\section*{Standing-wave photoelectron yield above a W/C mirror}

\subsection*{Problem}

A W/C multilayer mirror of period $d=2.5\,\mathrm{nm}$ carries an oxide wedge. A nitride cap of uniform thickness $w=1.0\,\mathrm{nm}$ covers the wedge. N 1s photoelectrons from the cap are counted while the beam moves along the wedge.

\textbf{Given.}
\begin{itemize}
\item Each mirror period is half W and half C by thickness. A complete C layer is on top.
\item The photon energy is $E=800\,\mathrm{eV}$. The beam meets the first-order Bragg condition.
\item The wedge thickness is $t=\tau\ell$, with $\tau=2.0\,\mathrm{nm/mm}$ and $\ell$ the distance from its thin end.
\item Axes: $z$ is the outward surface normal, $xz$ is the plane of incidence, and the wedge thickens along $y$. The polarization $\mathbf e$ is along $y$.
\item The detector direction is $\mathbf n=(\sin\alpha\cos\varphi,\ \sin\alpha\sin\varphi,\ \cos\alpha)$, with $\alpha=45^\circ$ and $\varphi=60^\circ$.
\end{itemize}

\textbf{Assumed model parameters.}
\begin{itemize}
\item Ratio of mean absorption to optical modulation in the mirror: $\kappa=0.8$ (defined in step 1).
\item Non-dipole parameter of the s level: $\gamma=1.0$.
\item Phase difference of the outgoing p and d waves: $\Delta=\delta_p-\delta_d=0.9\,\mathrm{rad}$.
\item Electron attenuation length in the cap: $\Lambda=1.5\,\mathrm{nm}$.
\end{itemize}

\textbf{Premises.} The mirror is semi-infinite. X-ray refraction and absorption in wedge and cap are neglected, as are reflections at their faces. The wedge is locally flat. N atoms are uniformly distributed in the cap. Electrons travel straight, with exponential attenuation.

\textbf{Find}
\begin{enumerate}
\item the reflectivity $R$ and the phase $\nu$ of the reflected wave;
\item the yield $Y$ at $\ell=2.0\,\mathrm{mm}$, relative to the yield of the incident wave alone;
\item the position of the first yield maximum on the wedge;
\item the height error made when the non-dipole terms are left out.
\end{enumerate}

\subsection*{Solution}

\textbf{Convention.} Fields vary as $e^{i(\mathbf k\cdot\mathbf r-\omega t)}$. Put $z=0$ at the middle of the uppermost W layer. The mirror top is then at $z=d/4+d/2=3d/4$. The ratio of reflected to incident amplitude, referred to $z=0$, is written
\begin{equation}
r=\sqrt R\,e^{-i\nu}.
\end{equation}

\paragraph{1. Mirror: $R$ and $\nu$.}
Let $\lambda=hc/E$, $k=2\pi/\lambda$ and $G=\pi/d$. The model susceptibility is
\begin{equation}
\chi(z)=i\chi''-2|\chi_1|\cos(2Gz),\qquad \kappa=\chi''/|\chi_1| .
\end{equation}
Its real part is taken lowest at the W centres, and its real mean is taken as zero. For polarization along $y$ the field obeys
\begin{equation}
\frac{d^2\mathcal E}{dz^2}+k^2\left[\sin^2\theta+\chi(z)\right]\mathcal E=0 .
\end{equation}
Insert $\mathcal E=A(z)e^{-iGz}+B(z)e^{iGz}$. Drop $A''$, $B''$ and the harmonics $e^{\pm3iGz}$:
\begin{equation}
\begin{aligned}
-2iGA'+k^2|\chi_1|(\eta A-B)&=0,\\
2iGB'+k^2|\chi_1|(\eta B-A)&=0,
\end{aligned}
\end{equation}
\begin{equation}
\eta=\frac{k^2(\sin^2\theta+i\chi'')-G^2}{k^2|\chi_1|}.
\end{equation}
In a semi-infinite mirror $B=rA$ and $A\propto e^{\mu z}$ with $\mathrm{Re}\,\mu>0$. The two equations give
\begin{equation}
r+\frac1r=2\eta,\qquad \mu=\frac{k^2|\chi_1|}{2iG}(\eta-r).
\end{equation}

\emph{Transparent mirror} ($\kappa=0$, $|\eta|<1$). The decaying solution is $r=\eta-i\sqrt{1-\eta^2}$. Hence $R=1$ and $\nu=\arccos\eta$. The phase falls from $\pi$ to $0$ across the Darwin curve as the angle rises.

\emph{Absorbing mirror, centre of the curve.} Here $k\sin\theta=G$, so $\eta=i\kappa$. The decaying solution is
\begin{equation}
r=-i\left(\sqrt{1+\kappa^2}-\kappa\right),\qquad
R=\left(\sqrt{1+\kappa^2}-\kappa\right)^2,\qquad \nu=\frac{\pi}{2}.
\end{equation}
The wave amplitudes are taken as continuous at the mirror top, so $r$ also holds in the wedge and cap.

Numbers: $\lambda=1.55\,\mathrm{nm}$ and $\sin\theta=\lambda/(2d)=0.310$, so $\theta=18.1^\circ$. The reflectivity is $R=0.231$, with $\sqrt R=0.481$.

\paragraph{2. One beam, one s level.}
Let $\mathbf s$ be the unit vector along the beam, and measure $\mathbf r$ from the nucleus. The electron moves in a spherical potential. To first order in $k$ the transition operator is $(\mathbf e\cdot\nabla)$ followed by the factor $1+ik\,\mathbf s\cdot\mathbf r$. Acting on a real s function $g(r)$ it gives
\begin{equation}
(\mathbf e\cdot\hat{\mathbf r})\,g'(r)\left[1+ikr\,(\mathbf s\cdot\hat{\mathbf r})\right].
\end{equation}
The first term is a p wave. The second is a pure d wave, because $\mathbf e\cdot\mathbf s=0$. A final partial wave $l$ contributes the factor $(-i)^le^{i\delta_l}$. The ratio of the d to the p factor, including the $i$ of the operator, is
\begin{equation}
\frac{(-i)^2\,i\,e^{i\delta_d}}{(-i)\,e^{i\delta_p}}=e^{-i\Delta}.
\end{equation}
The radial integrals are real, so with a real number $b_0$ the amplitude is
\begin{equation}
M\propto(\mathbf e\cdot\mathbf n)\left[1+b\,(\mathbf s\cdot\mathbf n)\right],\qquad b=b_0e^{-i\Delta}.
\end{equation}
To first order in $b_0$ the intensity is
\begin{equation}
|M|^2\propto(\mathbf e\cdot\mathbf n)^2\left[1+\frac{\gamma}{3}\,\mathbf s\cdot\mathbf n\right],\qquad
\frac{\gamma}{3}=2b_0\cos\Delta .
\end{equation}
This fixes the meaning of $\gamma$.

\paragraph{3. Two coherent beams.}
The beam directions are $\mathbf s_0=(\cos\theta,0,-\sin\theta)$ and $\mathbf s_H=(\cos\theta,0,\sin\theta)$. Both beams have the same $\mathbf e$, so $(\mathbf e\cdot\mathbf n)^2$ cancels from the relative yield. It is nonzero here, since $\mathbf e\cdot\mathbf n=0.612$. For an atom at height $z$ the amplitudes add:
\begin{equation}
M\propto 1+b\,\mathbf s_0\cdot\mathbf n+\sqrt R\,e^{-i(\nu-2\pi z/d)}\left(1+b\,\mathbf s_H\cdot\mathbf n\right).
\end{equation}
Define
\begin{equation}
p=\frac{\gamma}{3}\cos\theta\,n_x,\qquad q=\frac{\gamma}{3}\sin\theta\,n_z,\qquad Q=\frac{q}{1+p}.
\end{equation}
To first order in $b_0$:
\begin{itemize}
\item incident beam alone: $1+p-q$;
\item reflected beam alone: $R\,(1+p+q)$;
\item interference: $2\sqrt R\,\mathrm{Re}\left\{e^{i(\nu-2\pi z/d)}\left[1+p+iq\tan\Delta\right]\right\}$.
\end{itemize}
Divide by $1+p-q=(1+p)(1-Q)$:
\begin{equation}
S_R=\frac{1+Q}{1-Q},\qquad S_I=\frac{1+iQ\tan\Delta}{1-Q},\qquad \psi=\arg S_I=\arctan(Q\tan\Delta).
\end{equation}
$Q$ is the difference of the two single-beam intensities over their sum, at equal beam strength. At normal incidence $\cos\theta=0$, so $Q=\gamma n_z/3$ is the forward--backward asymmetry.

Average over the emitters, each weighted by its electron escape probability:
\begin{equation}
\boxed{Y=1+S_RR+2|S_I|\sqrt R\,f\cos(\nu-2\pi P+\psi)},\qquad
fe^{2\pi iP}=\left\langle e^{2\pi iz/d}\right\rangle .
\end{equation}

Numbers: $p=0.112$ and $q=0.0731$, so $Q=0.0657$. Then $S_R=1.14$, $|S_I|=1.07$ and $\psi=0.0826\,\mathrm{rad}$.

\paragraph{4. Cap: $f$ and $P$.}
An electron from depth $vw$ below the surface ($0<v<1$) travels $vw/\cos\alpha$ in the cap. Its escape weight is $e^{-av}$, where
\begin{equation}
a=\frac{w}{L},\qquad L=\Lambda\cos\alpha,\qquad g=\frac{2\pi w}{d}.
\end{equation}
The surface is at $z=3d/4+t+w$. Hence
\begin{equation}
fe^{2\pi iP}=e^{2\pi i(3d/4+t+w)/d}\;
\frac{\int_0^1e^{-(a+ig)v}\,dv}{\int_0^1e^{-av}\,dv}.
\end{equation}
Write the last fraction as $fe^{-i\beta}$. The integrals give
\begin{equation}
f=\frac{\sqrt{1-2e^{-a}\cos g+e^{-2a}}}{(1-e^{-a})\sqrt{1+g^2/a^2}},
\end{equation}
\begin{equation}
\beta=\arctan\frac ga-\arctan\frac{e^{-a}\sin g}{1-e^{-a}\cos g},\qquad
P=\frac34+\frac{t+w}{d}-\frac{\beta}{2\pi}.
\end{equation}

Numbers: $L=1.06\,\mathrm{nm}$, $a=0.943$ and $g=2.51\,\mathrm{rad}$. Thus $f=0.768$ and $\beta=1.04\,\mathrm{rad}$.

\paragraph{5. Yield at the stated position.}
At $\ell=2.0\,\mathrm{mm}$ the wedge is $t=4.00\,\mathrm{nm}$ thick, and $P=2.585$. The terms are
\begin{equation}
S_RR=0.263,\qquad 2|S_I|\sqrt R\,f=0.793,\qquad \cos(\nu-2\pi P+\psi)=-0.434 .
\end{equation}
Therefore
\begin{equation}
Y=0.920.
\end{equation}
With $Q=0$ the same $R$, $\nu$, $f$ and $P$ would give $Y=0.857$.

\paragraph{6. First maximum.}
Along the wedge only $P$ changes. Maxima satisfy $2\pi P=\nu+\psi+2\pi m$ with integer $m$, so
\begin{equation}
t_m=d\left[\frac{\nu+\psi+\beta}{2\pi}+m-\frac34\right]-w .
\end{equation}
The smallest positive thickness belongs to $m=1$:
\begin{equation}
t_1=0.696\,\mathrm{nm},\qquad \ell_1=\frac{t_1}{\tau}=0.348\,\mathrm{mm}.
\end{equation}
Successive maxima are $d/\tau=1.25\,\mathrm{mm}$ apart. The yield runs between $1+S_RR-2|S_I|\sqrt R\,f=0.471$ and $1+S_RR+2|S_I|\sqrt R\,f=2.06$.

\paragraph{7. Error of a dipole analysis.}
At a measured maximum the true value is $P=(\nu+\psi)/2\pi+m$. A dipole analysis sets $\psi=0$ and reads $P=\nu/2\pi+m$. Its height $Pd$ is too low by
\begin{equation}
\delta z=\frac{\psi}{2\pi}\,d=0.0329\,\mathrm{nm}.
\end{equation}
It also sets $|S_I|=1$. From the measured oscillation amplitude and the known $R$ it then reads $|S_I|f=0.825$ in place of $f=0.768$.

The relative yield $Y$ is plotted against the distance $\ell$ over one period along the wedge, with and without the non-dipole terms, for a cap of fixed thickness $w=1.0\,\mathrm{nm}$ and with $\kappa=0.8$, $\gamma=1.0$ and $\Delta=0.9\,\mathrm{rad}$. Setting $Q=0$ lowers the maximum and moves it slightly from $\ell_1$ towards the thin end.

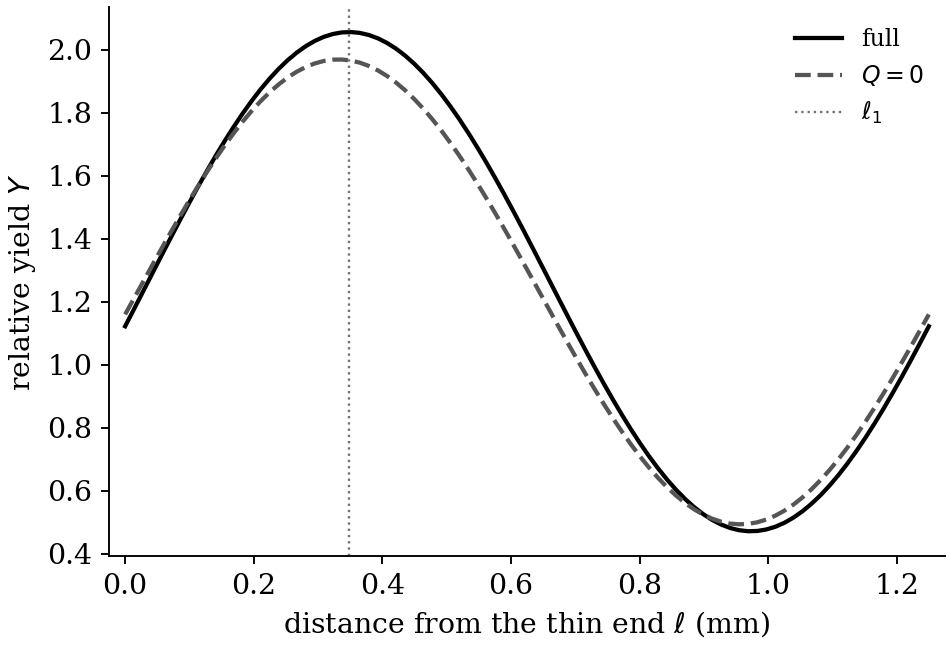

\subsection*{Answers}
\begin{enumerate}
\item $R=0.231$, $\nu=\pi/2$.
\item $Y=0.920$ at $\ell=2.0\,\mathrm{mm}$.
\item First maximum at $\ell_1=0.348\,\mathrm{mm}$.
\item The dipole height is too low by $0.0329\,\mathrm{nm}$.
\end{enumerate}
These values belong to the model with the assumed $\kappa$, $\gamma$, $\Delta$ and $\Lambda$.